# Initial slip and minimum bed depth in dry-bed abatement

A dry bed that takes up a gas irreversibly at a finite first-order rate passes a fraction of that gas from the moment the feed first reaches the outlet. This fraction is the **initial slip**. This page derives it from a mole balance, turns it into a lower bound on the bed depth, and shows how that bound enters the service time. It ends with a model carbon cartridge that removes residual chlorine from an exhaust stream.

## 1. Premises and conventions

The bed is a straight column of depth $L$ and cross-section $A$. The coordinate $z$ runs from the inlet at $z=0$ to the outlet at $z=L$. *Bed volume* means grains and voids together. The concentration $c(z,t)$ is the amount of the species per unit **gas** volume, and the loading $q(z,t)$ is the amount retained per unit **bed** volume.

- **P1. Uniform packing.** The voids between the grains occupy a constant fraction $\varepsilon$ of the bed volume. Whatever has entered a grain counts as part of $q$.
- **P2. Constant flow.** Temperature and pressure are uniform, and the species is dilute, so the volumetric flow $Q$ is taken to be the same at every depth. It is constant in time and refers to the temperature and pressure of the bed. The *superficial velocity* is $u=Q/A$.
- **P3. Plug flow.** The concentration is uniform over each cross-section. The species moves along the bed by convection, with no axial diffusion, dispersion or bypass.
- **P4. Irreversible first-order uptake.** The amount taken up per unit bed volume and unit time is $r=k\,c\,f(q)$. The uptake coefficient $k>0$ is a constant with the dimension of inverse time. The remaining activity $f$ is a continuous function with $f(0)=1$ and $0\le f\le 1$. Thus $r\ge 0$, and a loaded grain is no more active than a fresh one.
- **P5. Fresh start.** At $t=0$ the bed has $c=0$ and $q=0$ throughout. For $t>0$ the inlet concentration is a constant $c_0$.

The outlet limit is a concentration $c_b$ with $0<c_b<c_0$. We write

$$\Lambda=\frac{c_0}{c_b}>1$$

for the required reduction factor. The results of Sections 2 to 5 hold under P1 to P5. Sections 6 and 7 each add a premise, stated where it is used.

## 2. Mole balance on a slice

Take the slice between $z$ and $z+\Delta z$. By P1 its voids hold the amount $\varepsilon A\,\Delta z\,c$. By P2 and P3 the species enters at the rate $uA\,c(z,t)$ and leaves at the rate $uA\,c(z+\Delta z,t)$. By P4 the grains remove it at the rate $rA\,\Delta z$. Accumulation equals inflow minus outflow minus uptake:

$$\varepsilon A\,\Delta z\,\frac{\partial c}{\partial t}=uA\,[c(z,t)-c(z+\Delta z,t)]-rA\,\Delta z .$$

Divide by $A\,\Delta z$ and let $\Delta z\to0$. What the gas loses by uptake the grains gain, which gives a second equation:

$$\varepsilon\frac{\partial c}{\partial t}+u\frac{\partial c}{\partial z}=-k\,c\,f(q),\qquad \frac{\partial q}{\partial t}=k\,c\,f(q). \tag{1}$$

## 3. Following the gas through the bed

The flow passes through the open area $\varepsilon A$, so the gas advances at the speed $u/\varepsilon$. The first feed gas reaches depth $z$ at the time $\varepsilon z/u$. Define a local clock that starts on its arrival:

$$\tau=t-\frac{\varepsilon z}{u}.$$

A line of constant $\tau$ follows one parcel of gas. By the chain rule,

$$\left.\frac{\partial}{\partial t}\right|_z=\left.\frac{\partial}{\partial\tau}\right|_z,\qquad \left.\frac{\partial}{\partial z}\right|_t=\left.\frac{\partial}{\partial z}\right|_\tau-\frac{\varepsilon}{u}\left.\frac{\partial}{\partial\tau}\right|_z .$$

When these are put into (1), the two terms containing $\varepsilon$ cancel. With $c$ and $q$ now regarded as functions of $z$ and $\tau$,

$$u\frac{\partial c}{\partial z}=-k\,c\,f(q),\qquad \frac{\partial q}{\partial\tau}=k\,c\,f(q). \tag{2}$$

The first equation is linear and homogeneous in $c$ along each parcel's path. There are two cases.

**Ahead of the front, $\tau<0$.** These parcels were already in the bed at $t=0$, with $c=0$ by P5. A solution of a linear homogeneous equation that starts at zero stays zero. The second equation then gives $q=0$, so each layer is still fresh when the front arrives.

**Behind the front, $\tau>0$.** These parcels entered at $z=0$ with $c=c_0$. Divide the first equation by $uc$ and integrate from the inlet to depth $z$:

$$c(z,\tau)=c_0\exp\left[-\frac{k}{u}\int_0^z f\big(q(z',\tau)\big)\,dz'\right]. \tag{3}$$

## 4. The initial slip

Since $f\ge0$, equation (3) gives $c\le c_0$. With $f\le1$, the second equation of (2) then bounds the loading at every depth:

$$0\le q(z,\tau)\le k\,c_0\,\tau .$$

As $\tau\to0^+$, the loading therefore tends to zero uniformly along the bed. Because $f$ is continuous and $f(0)=1$, the integral in (3) tends to $z$. At the outlet,

$$\boxed{\frac{c(L,0^+)}{c_0}=\exp\left(-\frac{kL}{u}\right)=e^{-N},\qquad N=\frac{kL}{u}} \tag{4}$$

The outlet concentration is zero until the transit time $\varepsilon L/u$ has passed, and then it jumps to this value. The dimensionless depth $N$ is called the *number of transfer units*. It counts the depth in units of the attenuation length $H=u/k$, over which a fresh bed lowers the concentration by a factor $e$.

The coefficient and the velocity must refer to the same volume. Per unit gas volume the coefficient is $k_g=k/\varepsilon$, and the matching velocity is the interstitial one, $v=u/\varepsilon$. Then $k_gL/v=kL/u$, and the slip is unchanged. Pairing $k$ with $v$ would make the exponent too small by the factor $\varepsilon$.

## 5. The minimum depth

By P4, $f\le1$, so at any later time the integral in (3) over the whole bed is at most $L$. Hence

$$c(L,\tau)\ge c_0\,e^{-N}\qquad\text{for all }\tau>0. \tag{5}$$

The initial slip is thus the lowest outlet concentration that the bed delivers after the front has arrived. For the limit $c(L,\tau)\le c_b$ to be met at any such time, it is necessary that $c_0e^{-N}\le c_b$. This is the same as $e^N\ge\Lambda$. The logarithm is an increasing function, so $N\ge\ln\Lambda$, or

$$\boxed{L\ge L_{\min}=\frac{u}{k}\ln\frac{c_0}{c_b}} \tag{6}$$

Three consequences follow.

1. **Capacity does not enter.** Neither (4) nor (6) depends on how $f$ falls with loading. A bed shorter than $L_{\min}$ exceeds the limit at zero loading, and so does a fresh replacement with the same $k$, $u$ and $L$.
2. **Depth grows with the logarithm of the reduction.** Each further factor of ten in $\Lambda$ adds $H\ln10$ to $L_{\min}$.
3. **At fixed $k$ and $Q$, the bound is a bound on volume.** Multiplying (6) by $A$ and using $uA=Q$ gives $AL\ge(Q/k)\ln\Lambda$.

## 6. From minimum depth to service time

How long a deeper bed meets the limit depends on $f$. For this section, add the premise that the activity is proportional to the unused part of a finite capacity $q_m$ per bed volume:

$$f=1-\theta,\qquad \theta=\frac{q}{q_m}.$$

Introduce the scaled variables

$$C=\frac{c}{c_0},\qquad X=\frac{kz}{u},\qquad s=\frac{\tau}{t_*},\qquad t_*=\frac{q_m}{k\,c_0}.$$

Equations (2) become

$$\frac{\partial C}{\partial X}=-C(1-\theta),\qquad \frac{\partial\theta}{\partial s}=C(1-\theta), \tag{7}$$

with $C=1$ at $X=0$ and $\theta=0$ at $s=0$. To solve them, define the accumulated exposure of a layer,

$$W(X,s)=\int_0^s C(X,s')\,ds' .$$

The second equation of (7) reads $\partial_s\ln(1-\theta)=-C$, which integrates to $1-\theta=e^{-W}$. Adding the two equations gives $\partial_XC=-\partial_s\theta$, and integrating this over $s$ gives

$$\frac{\partial W}{\partial X}=-\theta=-\left(1-e^{-W}\right).$$

The substitution $Y=e^W-1$ turns this into $\partial_XY=-Y$. At the inlet $W=s$, so $Y=(e^s-1)e^{-X}$ and

$$W=\ln\left[1+(e^s-1)e^{-X}\right].$$

From $C=\partial_sW$ and $\theta=1-e^{-W}$ we obtain the Bohart–Adams solution,

$$C=\frac{e^s}{e^s+e^X-1},\qquad \theta=\frac{e^s-1}{e^s+e^X-1}. \tag{8}$$

At the outlet $X=N$, and setting $s=0$ recovers (4). The denominator is at least $e^N$, which together with (5) gives

$$e^{-N}\le C(N,s)\le e^{s}\,e^{-N}. \tag{9}$$

During a time $\tau$ the outlet concentration therefore rises above the initial slip by at most the factor $e^{\tau/t_*}$.

Written as $C=1/[1+(e^N-1)e^{-s}]$, the outlet concentration is seen to increase steadily with $s$. It reaches the limit $1/\Lambda$ when $(e^N-1)e^{-s}=\Lambda-1$. The service time, counted from the arrival of the front at the outlet, is

$$\tau_b=t_*\ln\frac{e^N-1}{\Lambda-1}. \tag{10}$$

It is positive for $N>\ln\Lambda$ and vanishes at $N=\ln\Lambda$, which is the threshold (6). Take the factor $e^N$ out of the numerator and $\Lambda$ out of the denominator, and use $t_*k/u=q_m/(uc_0)$:

$$\tau_b=\frac{q_m}{u\,c_0}\,(L-L_{\min})+t_*\ln\frac{1-e^{-N}}{1-1/\Lambda}. \tag{11}$$

For $L\ge L_{\min}$ the last term lies between zero and $-t_*\ln(1-1/\Lambda)$. Apart from this bounded term, the service time is the time the feed needs to supply the capacity of the depth **in excess of** $L_{\min}$. The time needed to supply the capacity of the whole bed is $t_{\mathrm{cap}}=q_mL/(uc_0)$.

## 7. The coefficient $k$ of a packing of spheres

To connect $k$ with the grains, take them to be spheres of diameter $d$, each surrounded by a gas film that stores none of the species. A sphere has the surface-to-volume ratio $6/d$, and the spheres fill the fraction $1-\varepsilon$ of the bed. Their outer area per bed volume is

$$a=\frac{6(1-\varepsilon)}{d}.$$

Let the flux through the film be $j=k_f(c-c_s)$, where $c_s$ is the gas concentration at the grain surface. Let a fresh grain take up the flux $j=k_sc_s$, where $k_s$ represents all processes on and inside the grain, per unit outer area. Equating the two fluxes gives $c_s=k_fc/(k_f+k_s)$. The fresh uptake rate per bed volume is $r=aj=kc$, so

$$k=\frac{a\,k_fk_s}{k_f+k_s},\qquad L_{\min}=\frac{u}{a}\left(\frac1{k_f}+\frac1{k_s}\right)\ln\Lambda . \tag{12}$$

The film and the grain contribute additively to the minimum depth. The film's part, $(u/ak_f)\ln\Lambda$, remains however large $k_s$ is made.

## 8. Illustration: chlorine on a short carbon polishing cartridge

A cartridge of inner diameter 100 mm holds a carbon bed 40 mm deep. It receives 1000 cm³/s of an ideal carrier gas at 300 K and 100 kPa, containing 100 ppm of $\mathrm{Cl_2}$ by mole. The outlet limit set for this example is 0.1 ppm.

The bed is a model obeying the premises of Sections 1, 6 and 7, with the assumed parameters below. The results belong to this model and are not properties of a particular carbon.

| Assumed parameter | Value |
|---|---|
| Void fraction $\varepsilon$ | 0.4 |
| Grain diameter $d$ | 3 mm |
| Film coefficient $k_f$ | 0.05 m/s |
| Grain coefficient $k_s$ | 0.02 m/s |
| Capacity $q_m$ for $\mathrm{Cl_2}$, per bed volume | 500 mol/m³ |

**Minimum depth.** The superficial velocity is 0.127 m/s, and the outer grain area is 1200 m² per m³ of bed. Equation (12) gives an uptake coefficient of 17.1 s⁻¹, so the attenuation length $H$ is 7.43 mm. At uniform temperature and pressure, concentration ratios equal mole-fraction ratios, so $\ln\Lambda$ is 6.91. By (6), the minimum depth is **51.3 mm**, of which the film accounts for 14.7 mm. A limit ten times lower would add 17.1 mm.

**Slip of the cartridge.** The bed provides 5.39 transfer units. After a transit time of 0.126 s, the fresh cartridge passes 0.458 ppm by (4). It removes 99.54 % of the chlorine, yet its outlet is 4.58 times the limit.

**Time scales.** The ideal-gas law gives an inlet concentration of 0.00401 mol/m³, so $t_*$ is 121 min. By (9), the outlet concentration rises by no more than 0.83 % of its initial value during the first 60 s. The feed would need 653 min to supply the capacity of the cartridge, but the limit is exceeded as soon as the front emerges.

**Deeper beds.** With the same flow, diameter and packing, equations (4) and (10) give:

| Depth $L$ (mm) | $N$ | Initial slip (ppm) | Service time $\tau_b$ (min) |
|---|---|---|---|
| 40 | 5.39 | 0.458 | none |
| 50 | 6.73 | 0.119 | none |
| 60 | 8.08 | 0.0310 | 142 |
| 80 | 10.8 | 0.00210 | 469 |

For the two beds that meet the limit, the last term of (11) is at most 7.3 s, and its first term adds 16.3 min for each millimetre beyond $L_{\min}$. Doubling the assumed capacity would double both service times and leave all four initial slips unchanged. The two shorter beds would still exceed the limit at zero loading, because they are shallower than 51.3 mm.

The outlet mole fraction of chlorine from (8) is plotted against bed depth, at the same feed, flow, diameter and packing, for the arrival of the front and for the two service times in the table. On the logarithmic axis the initial slip is a straight line that crosses the limit of 0.1 ppm at $L_{\min}$, and loading only lifts the outlet above this line. The depth needed to meet the limit therefore grows from 51.3 mm for a fresh bed to 60 mm after 142 min and 80 mm after 469 min.

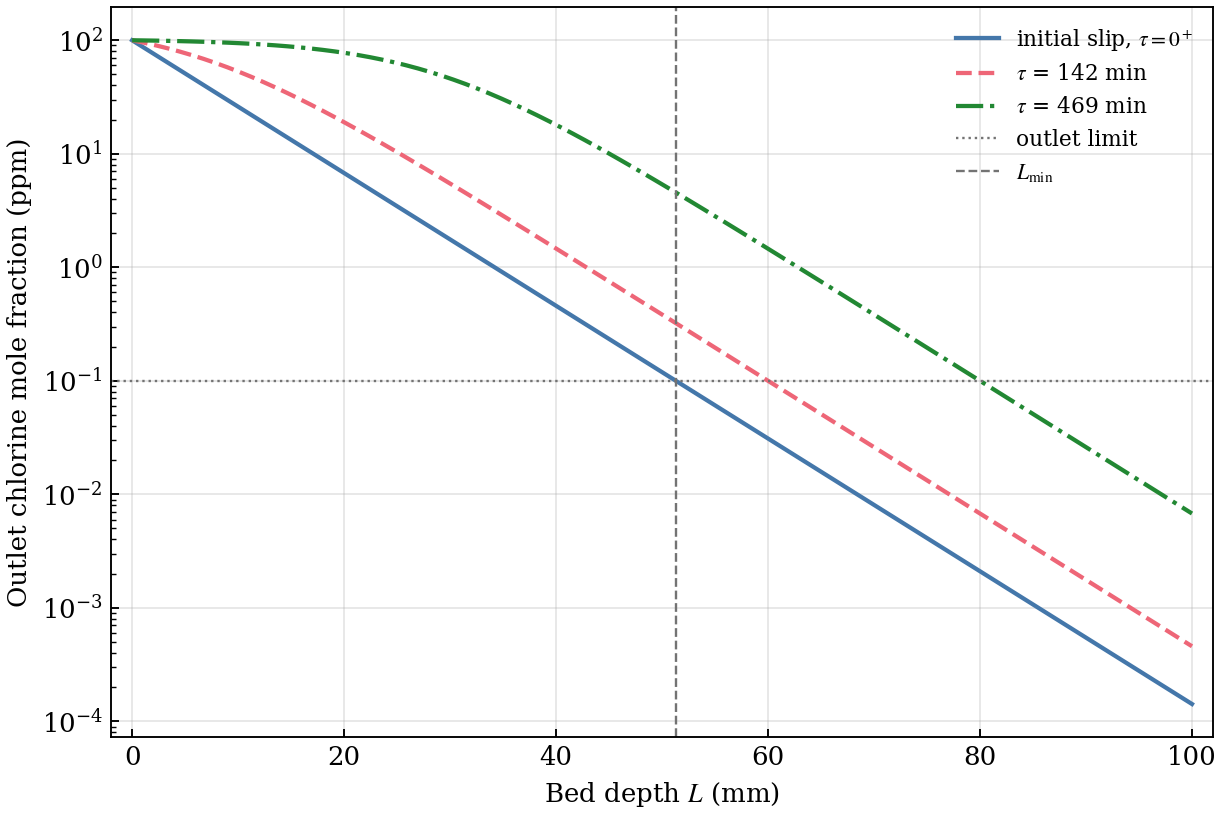

